## Curvature and projected frequencies on the ammonia inversion path

### Conventions and general statement

Let $X$ collect the $3N$ mass-weighted Cartesian coordinates $\sqrt{m_A}\,\mathbf R_A$ of a nonlinear molecule. Let $g$ and $F$ be the gradient and the Hessian of the potential $V$ with respect to $X$. The steepest-descent path has arc length $s$, measured in the mass-weighted space and increasing downhill. Wherever $g\neq 0$ its unit tangent is

$$v=\frac{dX}{ds}=-\frac{g}{|g|}.$$

Along the path $dg/ds=Fv$, and therefore $d|g|/ds=g\cdot Fv/|g|=-v\cdot Fv$. The quotient rule then gives the curvature vector

$$\frac{dv}{ds}=-\frac{Fv}{|g|}+\frac{g}{|g|^2}\frac{d|g|}{ds}=-\frac{(1-vv^T)\,Fv}{|g|}. \tag{1}$$

The curvature is $\kappa=|dv/ds|$.

Without external fields $V$ does not change when the molecule is translated or rotated, so $g$, and with it $v$, is orthogonal to the three translation vectors and the three rotation vectors. Let $P$ be the orthogonal projector on the span of these six vectors and $v$. It has rank 7. The eigenvectors $L_k$ of

$$K=(1-P)\,F\,(1-P) \tag{2}$$

that lie in the range of $1-P$ are the $3N-7$ transverse modes. Their eigenvalues are the squared projected frequencies $\omega_k^2$.

The curvature vector lies in the same range:

- It is orthogonal to $v$, because $v\cdot v=1$ implies $v\cdot dv/ds=0$.
- It is orthogonal to each translation vector $T$, because $T$ is constant and $v\cdot T=0$ along the path.
- It is orthogonal to each rotation vector. Such a vector has the form $AX$ with a constant antisymmetric matrix $A$. Differentiating $v\cdot AX=0$ gives $(dv/ds)\cdot AX=-v\cdot Av=0$.

The orthonormal $L_k$ span that range, so

$$\kappa^2=\sum_{k=1}^{3N-7}\left(L_k\cdot\frac{dv}{ds}\right)^2,\qquad L_k\cdot\frac{dv}{ds}=-\frac{L_k\cdot Fv}{|g|}. \tag{3}$$

### Reduction of NH$_3$ to two coordinates

Ammonia has $3N=12$ coordinates and $3N-7=5$ transverse modes. Consider geometries in which N lies on the $z$ axis and the three H atoms form an equilateral ring centred on that axis. With the orientation of the ring fixed, they are described by three numbers: the height $z_N$ of the nitrogen, the height $z_H$ of the ring and the ring radius $r$. These geometries form a linear subspace of the mass-weighted space, namely the vectors left unchanged by the $C_{3v}$ operations combined with the matching permutations of H atoms.

The potential is invariant under these operations. Hence $g$ lies in the subspace at each of its points, and a descent path that starts there stays there. Both $v$ and $dv/ds$ then belong to the subspace. The Hessian does not couple it to its nine-dimensional orthogonal complement.

That complement contains two translations, three rotations and four transverse modes. The four modes are orthogonal to $dv/ds$ and add nothing to the sum (3). The subspace itself contains the translation along $z$, the tangent $v$ and one transverse mode $L$. The whole curvature is carried by this mode.

With $h=z_N-z_H$ and $\mu=3m_Hm_N/(3m_H+m_N)$, the kinetic energy at fixed centre of mass is $\tfrac12\mu\dot h^2+\tfrac12(3m_H)\dot r^2$. Orthonormal mass-weighted coordinates are therefore

$$x=\sqrt{\mu}\,h,\qquad y=\sqrt{3m_H}\,(r-r_0),$$

where $r_0$ is the ring radius of the planar geometry.

### A potential with a known descent path

Let the path be the parabola $y=\tfrac12bx^2$. A fixed bond length $r_0$ would require $r=\sqrt{r_0^2-h^2}=r_0-h^2/(2r_0)+\dots$. Matching the parabola to the quadratic term fixes

$$b=-\frac{\sqrt{3m_H}}{r_0\,\mu}. \tag{4}$$

The following model potential makes this parabola a descent path. Define

$$w(x)=-a\,x\left(1-\frac{x^2}{x_0^2}\right),\qquad D(x)=\sqrt{1+b^2x^2},\qquad u=y-\tfrac12bx^2,$$

with $a,k,x_0>0$, and set

$$V(x,y)=U(x)+b\,x\,w(x)\,u+\tfrac12k\,u^2,\qquad \frac{dU}{dx}=w\,D^2,\quad U(0)=0. \tag{5}$$

Integration gives

$$U(x)=-a\left[\frac{x^2}{2}+\left(b^2-\frac1{x_0^2}\right)\frac{x^4}{4}-\frac{b^2x^6}{6x_0^2}\right].$$

The model is used for $|x|\le x_0$. It is even in $x$, as inversion requires.

On the parabola $u=0$, and the derivatives are

$$V_y=b\,x\,w,\qquad V_x=wD^2-bx\,(bxw)=w.$$

The gradient $g=w\,(1,\,bx)^T$ is parallel to the tangent of the parabola, so the parabola is a steepest-descent path. Its stationary points are the planar saddle at $x=0$ and the two pyramidal minima at $x=\pm x_0$. The barrier is

$$E_b=V(0,0)-V(x_0,\tfrac12bx_0^2)=\frac{a x_0^2}{4}\left(1+\frac{b^2x_0^2}{3}\right). \tag{6}$$

### Curvature by two routes

Take the half $0<x<x_0$, where $w<0$. The other half is its mirror image. Here

$$|g|=-wD,\qquad v=\frac1D\begin{pmatrix}1\\ bx\end{pmatrix},\qquad L=\frac1D\begin{pmatrix}-bx\\ 1\end{pmatrix}.$$

**From the shape of the path.** Since $ds=D\,dx$,

$$\frac{dv}{ds}=\frac1D\frac{d}{dx}\left[\frac1D\begin{pmatrix}1\\bx\end{pmatrix}\right]=\frac{b}{D^3}\,L. \tag{7}$$

**From the gradient and the Hessian.** On the path, with $w'=dw/dx$,

$$\begin{aligned}
V_{xx}&=w'(1-b^2x^2)-b^2xw+kb^2x^2,\\
V_{xy}&=bw+bxw'-kbx,\\
V_{yy}&=k.
\end{aligned}$$

The terms in $k$ cancel in the product with $v$:

$$Fv=\frac1D\begin{pmatrix}w'\\ bw+bxw'\end{pmatrix},\qquad L\cdot Fv=\frac{bw}{D^2}.$$

Equation (3) then gives

$$L\cdot\frac{dv}{ds}=-\frac{bw/D^2}{-wD}=\frac{b}{D^3},\qquad \kappa=\frac{|b|}{D^3}. \tag{8}$$

The two routes agree in magnitude and sign. Because $b<0$, the path bends towards a smaller ring radius. As $x\to0$ both $L\cdot Fv$ and $|g|$ vanish, while their ratio has a finite limit, and the curvature tends to $|b|$.

### The projected frequency

The single nonzero eigenvalue of $K$ within the symmetric subspace is $\omega_\perp^2=L\cdot FL$. Inserting the second derivatives gives

$$\omega_\perp^2=kD^2-b^2x^2w'-\frac{b^2xw\,(1+D^2)}{D^2}. \tag{9}$$

The stiffness $k$ enters this frequency but not the curvature. At the saddle $\omega_\perp^2=k$, and the Hessian eigenvalue along the path is $-a$.

In the basis $(v,L)$ the unprojected Hessian reads

$$F=\begin{pmatrix} f & -b|g|/D^3\\ -b|g|/D^3 & \omega_\perp^2\end{pmatrix},\qquad f=v\cdot Fv=w'+\frac{b^2xw}{D^2}. \tag{10}$$

The off-diagonal element has magnitude $\kappa|g|$. Projection removes this element together with $f$. The upper eigenvalue of the unprojected matrix is

$$\lambda_+=\frac{f+\omega_\perp^2}{2}+\sqrt{\left(\frac{\omega_\perp^2-f}{2}\right)^2+\kappa^2|g|^2}, \tag{11}$$

which exceeds $\omega_\perp^2$ whenever $\kappa|g|\ne0$.

### Numbers

The masses are $m_H=$ 1.00783 amu and $m_N=$ 14.00307 amu. Four parameters of the model are assumed:

- planar ring radius $r_0=$ 1.0 Å,
- height at the minimum $h_0=$ 0.4 Å,
- barrier $E_b=$ 0.25 eV,
- transverse wavenumber at the saddle $\sqrt k/(2\pi c)=$ 3400 cm$^{-1}$.

All values below are therefore values of the model. The reduced mass is $\mu=$ 2.487 amu. Equation (4) gives $b=$ −0.6993 Å$^{-1}$ amu$^{-1/2}$, and $x_0=\sqrt\mu\,h_0=$ 0.6308 Å amu$^{1/2}$. Equation (6) then yields $a=$ 2.360 eV Å$^{-2}$ amu$^{-1}$, so the unstable mode at the saddle has the imaginary wavenumber $i\,\times$ 801.2 cm$^{-1}$.

At $x_0$ the gradient vanishes, and (10) is diagonal with the elements $2a$ and $\omega_\perp^2$. Both are positive for these parameters, which confirms the minimum.

The table compares $|L\cdot Fv|/|g|$, computed from derivatives of the potential (5), with the path curvature $|b|/D^3$. Gradients are in eV Å$^{-1}$ amu$^{-1/2}$ and curvatures in Å$^{-1}$ amu$^{-1/2}$.

| $h$ / Å | $\lvert g\rvert$ | $\lvert L\cdot Fv\rvert/\lvert g\rvert$ | $\lvert b\rvert/D^3$ | $\omega_\perp/(2\pi c)$ / cm$^{-1}$ |
|---|---|---|---|---|
| 0.1 | 0.3511 | 0.6867 | 0.6867 | 3423.7 |
| 0.2 | 0.5717 | 0.6512 | 0.6512 | 3489.4 |
| 0.3 | 0.5146 | 0.5984 | 0.5984 | 3582.6 |

At $h=$ 0.2 Å the unprojected eigenvalue (11) corresponds to a wavenumber that lies 0.12 cm$^{-1}$ above the projected one. This is the effect of the coupling $\kappa|g|$ on the transverse mode.

The agreement of the two routes to the curvature, equation (8), is shown between the planar saddle and the pyramidal minimum for $r_0=$ 1.0 Å, $h_0=$ 0.4 Å, $E_b=$ 0.25 eV and $\sqrt k/(2\pi c)=$ 3400 cm$^{-1}$. The curve is the curvature $|b|/D^3$ from the shape of the path, and the points are the tabulated ratios $|L\cdot Fv|/|g|$ from the gradient and the Hessian. The points lie on the curve, which starts from the finite limit $|b|$ at the saddle and falls towards the minimum.

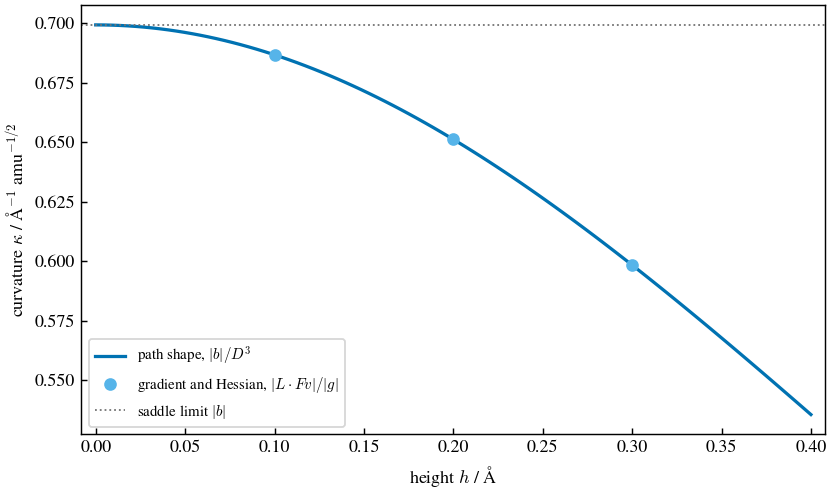

### Comparison with the general projector

The translation can be kept explicitly. In the orthonormal coordinates $(\sqrt{m_N}z_N,\sqrt{3m_H}z_H,\sqrt{3m_H}\,r)$, and with $M=m_N+3m_H$, the unit vectors along $x$, $y$ and the translation are

$$e_x=\begin{pmatrix}\sqrt{\mu/m_N}\\-\sqrt{\mu/(3m_H)}\\0\end{pmatrix},\quad
e_y=\begin{pmatrix}0\\0\\1\end{pmatrix},\quad
e_T=\begin{pmatrix}\sqrt{m_N/M}\\\sqrt{3m_H/M}\\0\end{pmatrix}.$$

With $B=(e_x,e_y)$, the Hessian in these coordinates is $BFB^T$ and the tangent is $Bv$. The projector is $P=Bv\,(Bv)^T+e_Te_T^T$. The resulting $3\times3$ matrix $K$ has two zero eigenvalues, belonging to the path direction and the translation, and the third eigenvalue $\omega_\perp^2$. Consequently $K/\omega_\perp^2$ is the projector on the transverse mode, and

$$\left(L\cdot\frac{dv}{ds}\right)^2=\frac{1}{\omega_\perp^2}\left(\frac{dv}{ds}\right)^TK\,\frac{dv}{ds}.$$

At $h=$ 0.2 Å the right-hand side, evaluated with the $3\times3$ matrices, is 0.4241 Å$^{-2}$ amu$^{-1}$. The square of the path curvature (8) is 0.4241 Å$^{-2}$ amu$^{-1}$. The one symmetric transverse mode thus exhausts the sum (3), and the other four modes of NH$_3$ contribute zero by symmetry.